\section*{Statement and conventions}

I take a homogeneous crystal of $N$ atoms in equilibrium at temperature $T$ and zero stress, with volume $V$. Strains $\varepsilon_i$ are counted from this state in Voigt notation, $i=1,\dots,6$, with engineering shears such as $\varepsilon_4=2\varepsilon_{23}$. Repeated indices are summed, and tension counts as positive stress. With the Helmholtz energy $F(T,\varepsilon)$ I define, at the reference state,
\begin{equation}
\sigma_i=\frac1V\left(\frac{\partial F}{\partial\varepsilon_i}\right)_T,\qquad
c_{ij}=\left(\frac{\partial\sigma_i}{\partial\varepsilon_j}\right)_T,\qquad
\alpha_i=\left(\frac{d\varepsilon_i}{dT}\right)_{\sigma=0}.
\end{equation}
The isothermal stiffness $c_{ij}$ is positive definite and $s_{ij}$ is its inverse. A superscript $S$ marks adiabatic quantities. $C_\varepsilon$ and $C_\sigma$ are the heat capacities of the whole crystal at fixed strain and at fixed zero stress. The volume expansion coefficient is $\alpha_V=\alpha_1+\alpha_2+\alpha_3$.

I want to show, for any crystal symmetry,
\begin{equation}
C_\sigma-C_\varepsilon=TV\,c_{ij}\alpha_i\alpha_j ,
\label{main}
\end{equation}
and, for a cubic crystal,
\begin{equation}
C_P-C_V=TV\alpha_V^2B_T,\qquad
\frac{C_P}{C_V}=\frac{B_S}{B_T}=1+\alpha_V\gamma T,\qquad
\gamma\equiv\frac{V\alpha_VB_T}{C_V}.
\label{cubic}
\end{equation}
For a crystal whose only low-energy excitations are acoustic phonons of linear dispersion, the difference starts as $T^7$ at low temperature, provided the leading thermal stress does not vanish.

\section*{Route one: response functions}

The work done on the crystal in a small strain is $V\sigma_i\,d\varepsilon_i$, so $dF=-S\,dT+V\sigma_i\,d\varepsilon_i$. Equality of the mixed second derivatives gives
\begin{equation}
\left(\frac{\partial S}{\partial\varepsilon_i}\right)_T
=-V\left(\frac{\partial\sigma_i}{\partial T}\right)_\varepsilon\equiv V\tau_i .
\label{maxwell}
\end{equation}
Here $\tau_i$ is the compressive stress that builds up per kelvin in a clamped crystal. The stress changes by
\begin{equation}
d\sigma_i=c_{ij}\,d\varepsilon_j-\tau_i\,dT .
\label{dsigma}
\end{equation}
If the stress stays at zero, $d\varepsilon_j=\alpha_j\,dT$, and therefore $\tau_i=c_{ij}\alpha_j$.

The heat taken up in a reversible change follows from $S(T,\varepsilon)$ and \eqref{maxwell}:
\begin{equation}
T\,dS=C_\varepsilon\,dT+TV\tau_i\,d\varepsilon_i .
\label{heat}
\end{equation}
At zero stress I insert $d\varepsilon_i=\alpha_i\,dT$ and divide by $dT$. This gives $C_\sigma=C_\varepsilon+TV\tau_i\alpha_i$, which is \eqref{main}. Since $c_{ij}$ is positive definite, the difference cannot be negative.

For the adiabatic stiffness I set $dS=0$ in \eqref{heat}. The temperature then follows the strain as $dT=-TV\tau_j\,d\varepsilon_j/C_\varepsilon$, and \eqref{dsigma} becomes
\begin{equation}
d\sigma_i=c^S_{ij}\,d\varepsilon_j,\qquad
c^S_{ij}=c_{ij}+\frac{TV}{C_\varepsilon}\,\tau_i\tau_j .
\label{cs}
\end{equation}

\textbf{Cubic crystal.} A symmetric second-rank tensor with cubic symmetry is isotropic. Hence $\alpha_1=\alpha_2=\alpha_3=\alpha_V/3$ and the shear components vanish. A hydrostatic pressure also strains the crystal isotropically, so fixing the volume fixes every $\varepsilon_i$. I may write $C_\varepsilon=C_V$ and $C_\sigma=C_P$. With $B_T=(c_{11}+2c_{12})/3$,
\begin{equation}
c_{ij}\alpha_i\alpha_j=\frac{\alpha_V^2}{9}\,(3c_{11}+6c_{12})=\alpha_V^2B_T,
\qquad \tau_1=\tau_2=\tau_3=\alpha_VB_T .
\end{equation}
The first equation gives the difference in \eqref{cubic}. The second, put into \eqref{cs}, raises $c_{11}$ and $c_{12}$ by the same amount, so that
\begin{equation}
B_S=B_T+\frac{TV\alpha_V^2B_T^2}{C_V}=B_T\,(1+\alpha_V\gamma T).
\end{equation}
Dividing the heat-capacity difference by $C_V$ produces the same factor, which completes \eqref{cubic}. The shear stiffnesses $c_{44}$ and $c_{11}-c_{12}$ are equal in the adiabatic and isothermal cases.

\textbf{Low temperature.} If linear acoustic branches are the only low-energy excitations, the leading thermal term of the free energy is
\begin{equation}
F=E_0(\varepsilon)-A(\varepsilon)\,T^4 ,
\label{lowF}
\end{equation}
where $E_0$ includes the zero-point energy. Then $S=4AT^3$. With $A_i=\partial A/\partial\varepsilon_i$, equation \eqref{maxwell} gives $V\tau_i=4A_iT^3$. Because $\alpha_i=s_{ij}\tau_j$,
\begin{equation}
C_\sigma-C_\varepsilon=TV\,s_{ij}\tau_i\tau_j
=\frac{s_{ij}(4A_i)(4A_j)}{V}\,T^7 .
\label{seven}
\end{equation}
At leading order $V$, $s_{ij}$ and $A_i$ take their zero-temperature values. One power of $T$ comes from the prefactor and three from each factor $\tau_i$.

\section*{Route two: fluctuations of energy and shape}

I now start again from the energy levels and use neither the Maxwell relation nor the differential of the entropy \eqref{heat}. The crystal has levels $E_n(\varepsilon)$ that depend on strain but not on temperature.  At zero external stress the strain is free, and with $\beta=1/(k_BT)$
\begin{equation}
Z(\beta)=\int d\varepsilon\sum_n e^{-\beta E_n(\varepsilon)} .
\end{equation}
Differentiating the averages with respect to $\beta$ gives two relations:
\begin{equation}
\mathrm{Var}(E)=k_BT^2C_\sigma,\qquad
\mathrm{Cov}(E,\varepsilon_i)=k_BT^2\alpha_i .
\label{fluct}
\end{equation}
Summing over $n$ at fixed strain leaves the weight $e^{-\beta F(T,\varepsilon)}$. Near its maximum $F$ is its minimum value plus $\tfrac12Vc_{ij}\varepsilon_i\varepsilon_j$. For large $N$ the distribution is Gaussian, with
\begin{equation}
\mathrm{Cov}(\varepsilon_i,\varepsilon_j)=\frac{k_BT}{V}\,s_{ij}.
\label{shape}
\end{equation}

The law of total variance splits the energy fluctuation into a part at given shape and a part caused by the changing shape:
\begin{equation}
\mathrm{Var}(E)=\big\langle\mathrm{Var}(E\,|\,\varepsilon)\big\rangle
+\mathrm{Var}\big(U(T,\varepsilon)\big),
\end{equation}
where $U(T,\varepsilon)$ is the mean energy at given strain. At fixed strain the ensemble is canonical, so the first term is $k_BT^2C_\varepsilon$ at leading order in $N$. In the second term I linearise $U$ with slopes $g_i=(\partial U/\partial\varepsilon_i)_T$. The slopes follow from the covariance:
\begin{equation}
k_BT^2\alpha_i=\mathrm{Cov}(U,\varepsilon_i)=g_j\,\frac{k_BT}{V}\,s_{ji}
\quad\Longrightarrow\quad g_j=TV\,c_{ji}\alpha_i .
\end{equation}
The shape part is therefore
\begin{equation}
g_ig_j\,\frac{k_BT}{V}\,s_{ij}=k_BT^2\;TV\,c_{ij}\alpha_i\alpha_j .
\label{shapepart}
\end{equation}
After division by $k_BT^2$ the total variance is \eqref{main} once more. 

\textbf{Adiabatic moduli.} At given energy the strain has the weight $e^{S(E,\varepsilon)/k_B}$, with $S$ the logarithm of the density of levels times $k_B$. Its slope is $(\partial S/\partial\varepsilon_i)_E=-V\sigma_i/T$. At zero stress this vanishes, so a small strain at fixed $E$ is to first order also one at fixed $S$. The second derivative is
\begin{equation}
\left(\frac{\partial^2S}{\partial\varepsilon_i\partial\varepsilon_j}\right)_E=-\frac{V}{T}\,c^S_{ij},
\end{equation}
because the derivative of $1/T$ is multiplied by $\sigma_i=0$. The strain covariance at given energy is thus $k_BTs^S_{ij}/V$. For a joint Gaussian distribution it equals the full covariance less the part explained by $E$:
\begin{equation}
\frac{k_BT}{V}s^S_{ij}=\frac{k_BT}{V}s_{ij}
-\frac{(k_BT^2\alpha_i)(k_BT^2\alpha_j)}{k_BT^2C_\sigma}
\;\Longrightarrow\;
s^S_{ij}=s_{ij}-\frac{TV\alpha_i\alpha_j}{C_\sigma}.
\label{ss}
\end{equation}
This is the inverse of \eqref{cs}. In the product of the two matrices the terms beyond the unit matrix are $TV\tau_i\alpha_j$ times $1/C_\varepsilon-1/C_\sigma-(C_\sigma-C_\varepsilon)/(C_\varepsilon C_\sigma)$, which is zero.

\textbf{Bulk relations.} Under hydrostatic pressure $1/B_T=\sum_{i,j\le3}s_{ij}$. I sum \eqref{ss} over the same indices and obtain
\begin{equation}
\frac1{B_S}=\frac1{B_T}-\frac{TV\alpha_V^2}{C_P}.
\label{bulkS}
\end{equation}
Next I condition on the volume instead of the full strain. From \eqref{fluct} and \eqref{shape}, $\mathrm{Cov}(E,V)=k_BT^2V\alpha_V$ and $\mathrm{Var}(V)=k_BTV/B_T$. The part of $\mathrm{Var}(E)$ explained by $V$ is
\begin{equation}
\frac{\mathrm{Cov}(E,V)^2}{\mathrm{Var}(V)}=k_BT^2\;TV\alpha_V^2B_T .
\end{equation}
Hence $C_P-C_V=TV\alpha_V^2B_T$, and \eqref{bulkS} becomes $B_T/B_S=C_V/C_P$. With the definition of $\gamma$ this is \eqref{cubic}. Cubic symmetry did not enter: in a crystal of lower symmetry the relations hold if $C_V$ means fixed volume with the shape free to relax.

\textbf{Low temperature.} From \eqref{lowF}, $U=E_0+3AT^4$. Equilibrium at zero stress requires $\partial E_0/\partial\varepsilon_i=A_iT^4$, so $g_i=4A_iT^4$. The left side of \eqref{shapepart}, divided by $k_BT^2$, then reproduces \eqref{seven}.

\section*{Fixed strain is not fixed volume}

Let $u_i=1$ for $i\le3$ and $u_i=0$ otherwise. Then $\alpha_V=u_i\alpha_i$, and the Cauchy--Schwarz inequality gives
\begin{equation}
\alpha_V^2\le(s_{ij}u_iu_j)(c_{kl}\alpha_k\alpha_l)
\quad\Longrightarrow\quad
\alpha_V^2B_T\le c_{ij}\alpha_i\alpha_j .
\end{equation}
So $C_V\ge C_\varepsilon$, with equality when $\alpha_i$ is proportional to $s_{ij}u_j$. For a hexagonal crystal with expansion $\alpha_a$ in the basal plane and $\alpha_c$ along the axis,
\begin{equation}
c_{ij}\alpha_i\alpha_j=2(c_{11}+c_{12})\alpha_a^2+4c_{13}\alpha_a\alpha_c+c_{33}\alpha_c^2,
\end{equation}
\begin{equation}
B_T=\frac{(c_{11}+c_{12})c_{33}-2c_{13}^2}{c_{11}+c_{12}+2c_{33}-4c_{13}} .
\end{equation}
I try a model hexagonal nitride at 800 K. Its assumed parameters are $c_{11}=$ 400 GPa, $c_{12}=$ 150 GPa, $c_{13}=$ 100 GPa, $c_{33}=$ 400 GPa, $\alpha_a=$ 6 × 10⁻⁶ K$^{-1}$, $\alpha_c=$ 3 × 10⁻⁶ K$^{-1}$ and a volume per atom of 0.011 nm$^3$. Per mole of atoms, $C_\sigma-C_\varepsilon$ is 0.267 J\,mol$^{-1}$\,K$^{-1}$, while $C_P-C_V$ is 0.251 J\,mol$^{-1}$\,K$^{-1}$.

\section*{Numbers for a model gate oxide}

For a cubic crystalline gate oxide, free of stress, I use a Debye model with $\theta\propto V^{-\gamma}$. At 800 K I assume $\theta=$ 500 K, $\gamma=$ 1.5, $B_T=$ 200 GPa and a volume per atom of 0.011 nm$^3$. The entropy depends on $T/\theta$ alone, so $(\partial S/\partial\ln V)_T=\gamma C_V$. By \eqref{maxwell} this equals $V\alpha_VB_T$, and the Debye exponent is the $\gamma$ of \eqref{cubic}. The inputs are
\begin{equation}
C_V=9Nk_B\left(\frac T\theta\right)^3\int_0^{\theta/T}\frac{x^4\,dx}{4\sinh^2(x/2)},
\qquad \alpha_V=\frac{\gamma C_V}{VB_T}.
\end{equation}
They give, per mole of atoms:

\begin{tabular}{ll}
$C_V$ & 24.5 J\,mol$^{-1}$\,K$^{-1}$\\
$\alpha_V$ & 2.77 × 10⁻⁵ K$^{-1}$\\
$C_P-C_V$ & 0.813 J\,mol$^{-1}$\,K$^{-1}$\\
$C_P/C_V=B_S/B_T$ & 1.033\\
$B_S$ & 206.6 GPa
\end{tabular}

At low temperature the thermal part of the Debye free energy is
\begin{equation}
9Nk_BT\left(\frac T\theta\right)^3\int_0^\infty x^2\ln(1-e^{-x})\,dx
=-\frac{\pi^4}{5}\,\frac{Nk_BT^4}{\theta^3},
\end{equation}
so $A=\pi^4Nk_B/(5\theta^3)$ and $A_1=A_2=A_3=3\gamma A$. Equation \eqref{seven} reduces to
\begin{equation}
C_P-C_V=\frac{(12\gamma A)^2}{VB_T}\,T^7 .
\end{equation}
With the same assumed parameters assigned to the state at 10 K, this is 4.11 × 10⁻⁹ J\,mol$^{-1}$\,K$^{-1}$. Doubling the temperature within the $T^7$ law multiplies it by 128.

How far up in temperature does the $T^7$ law hold? The plot compares it with the full Debye result for $C_P-C_V$ per mole of atoms, with $\theta=$ 500 K, $\gamma=$ 1.5, $B_T=$ 200 GPa and a volume per atom of 0.011 nm$^3$ held fixed. The two curves merge at low temperature, but at $T=\theta/5$ the law is already too large by a factor of 2.9, and above that the full result rises much more slowly.

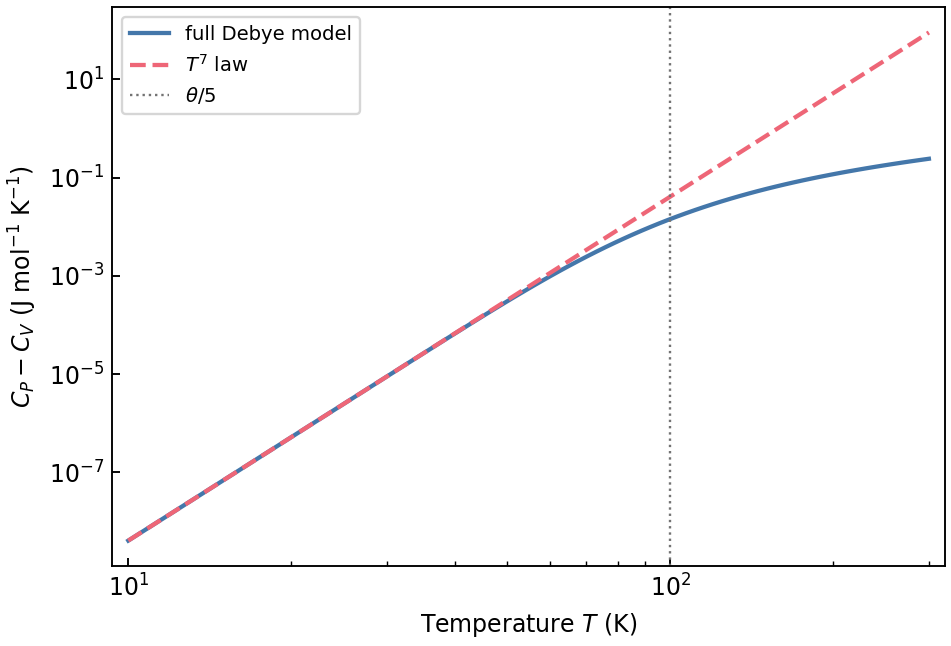

\section*{What each route assumes}

\textbf{Route one} needs a free energy $F(T,\varepsilon)$ that is twice differentiable at the reference state, reversible changes, and an invertible $c_{ij}$. It does not ask what carries the entropy, and it places no condition on the anharmonicity. Phonons enter through \eqref{lowF} for the $T^7$ law and through the Debye model for the numbers.

\textbf{Route two} needs Boltzmann statistics, levels that depend on strain but not on temperature, and a homogeneous strain treated as a classical coordinate. It also needs a smooth density of levels and an $N$ large enough for Gaussian fluctuations.

The last condition can be followed in a solvable case. I take $n$ classical oscillators with frequencies proportional to $e^{-Gy}$, where $y$ is the logarithmic volume strain, and a static energy $by^2/2$. Up to a constant factor,
\begin{equation}
Z=\beta^{-n}\int_{-\infty}^{\infty}dy\,e^{-\beta by^2/2+nGy}
\quad\Longrightarrow\quad
\frac{\mathrm{Var}(E)}{(k_BT)^2}=n+\frac12+\frac{n^2G^2}{\beta b}.
\end{equation}
The first term is $C_V/k_B$. Here $VB_T=b$ and $\alpha_V=nGk_B/b$, so the last term is $TV\alpha_V^2B_T/k_B$. The remaining $\tfrac12$ belongs to the single strain coordinate and does not grow with $n$. At fixed $G$ and fixed $b/n$ the other two terms are proportional to $n$, so the two routes agree per atom as $n\to\infty$.

Both routes, as written, refer to a crystal at zero stress.